# Ordering three environments with the same core-level line

A doubly charged ion sits in a cage of six ligands at distance $d$, each with polarizability $a$. In this electrostatic model, the ligands carry fixed charges that together balance the ion, and their dipoles are zero until a core electron is removed. Environments P and Q give the same core-level binding energy. So does a third, unmarked one: call it S, the point where the light blue dashed curve crosses the dotted line in panel (a).

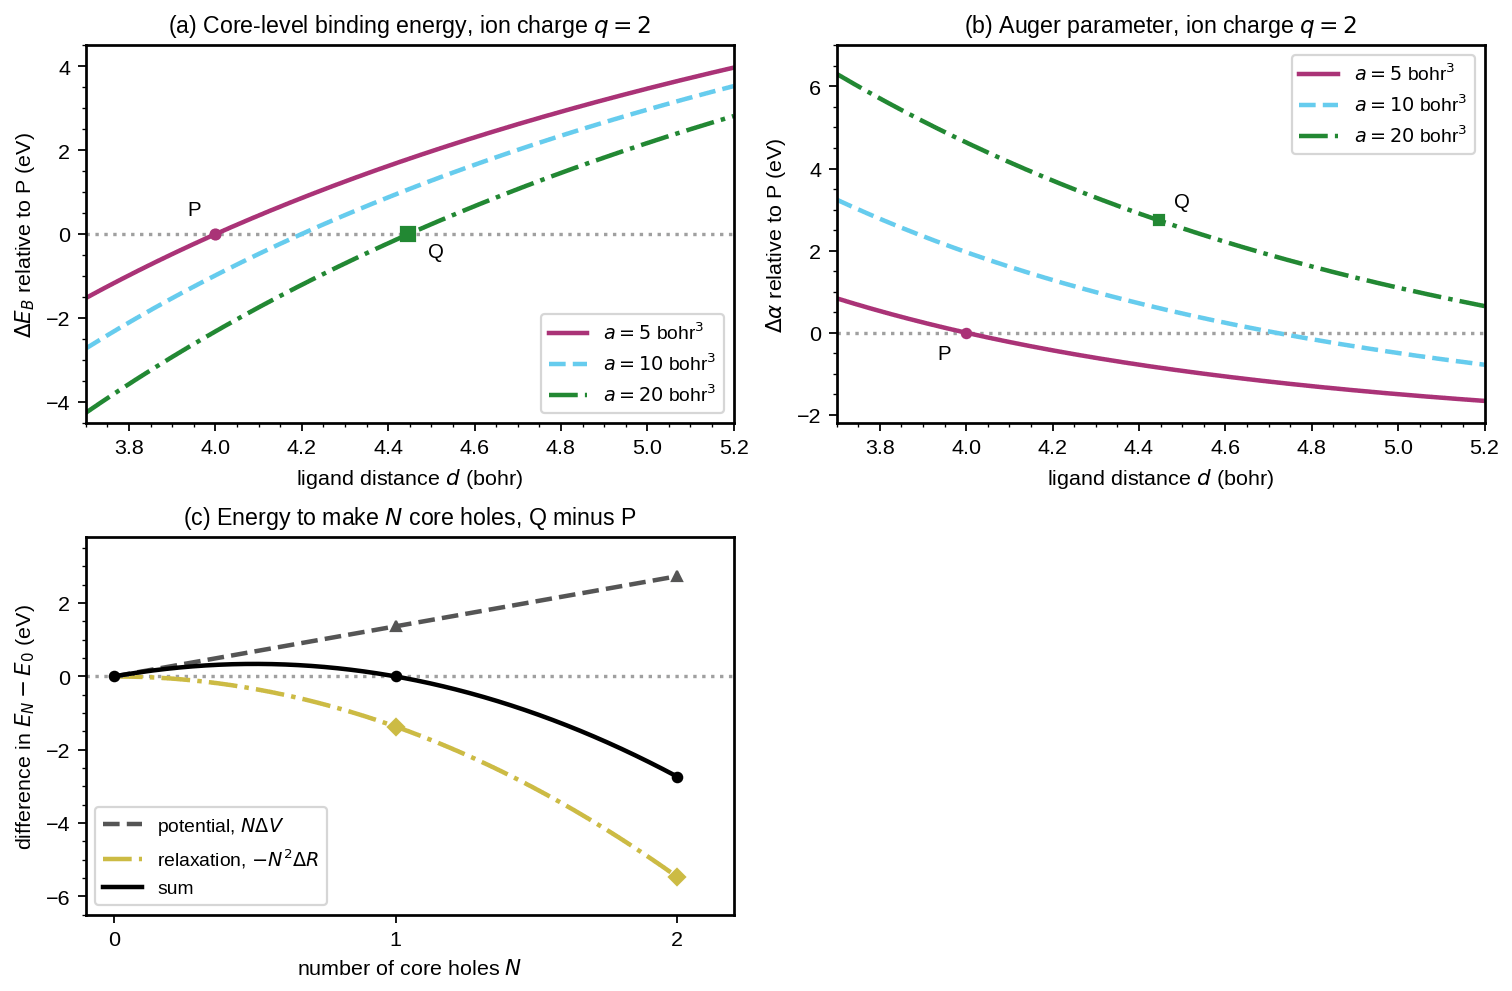

**Task.** Using only the positions of P, S and Q in panel (a), order the three by the energy needed to make *two* core holes in the same ion, highest first. Then estimate how far S lies from P.

**Reasoning.** The cage acts on the holes in two ways, which panel (c) separates for Q and P. Each hole feels the ligands' potential once, so that part grows as $N$, the number of holes. The induced dipoles grow with $N$ and also act on a charge $N$, so the relaxation energy grows as $N^2$. With $\Delta V$ and $\Delta R$ the one-hole changes in potential and relaxation energy relative to P, the difference in cost is

$$N\,\Delta V-N^2\,\Delta R .$$

A crossing of the dotted line in (a) means that this vanishes at $N=1$, so $\Delta V=\Delta R$. What remains is

$$-N(N-1)\,\Delta R ,$$

the black curve's shape: zero at no hole and at one hole, then falling.

The horizontal position of a crossing now gives the order. A wider cage has a weaker negative potential, so $\Delta V$ is larger the farther right the crossing lies, and $\Delta R$ must match it. The order is **P, S, Q**.

For S, read $d\approx4.2$ bohr. The potential term for an ion of charge 2 is $-54.4/d$ eV with $d$ in bohr, so

$$\Delta R=\Delta V\approx54.4\left(\frac14-\frac1{4.2}\right)\approx0.65\ \text{eV}.$$

Two holes therefore cost about 1.3 eV less in S than in P.

Panel (b) offers a check. The Auger parameter $\alpha$ is the kinetic energy of an Auger electron, whose emission turns one core hole into two, plus a core-level binding energy. Its shift here is $2\Delta R$. Go up from $d=4.2$ bohr to the light blue curve and compare its height with the estimate. For Q, the marker in (b) and the last black point in (c) lie equally far from zero, on opposite sides.

**A new case.** Where would the black curve be at $N=3$, beyond the edge of panel (c)?

The factor $N(N-1)$ rises from 2 to 6, so the curve would lie three times as deep as its last marked point, about 8 eV below zero. This holds as long as the dipoles keep responding linearly and no electrons move from the ligands to the ion.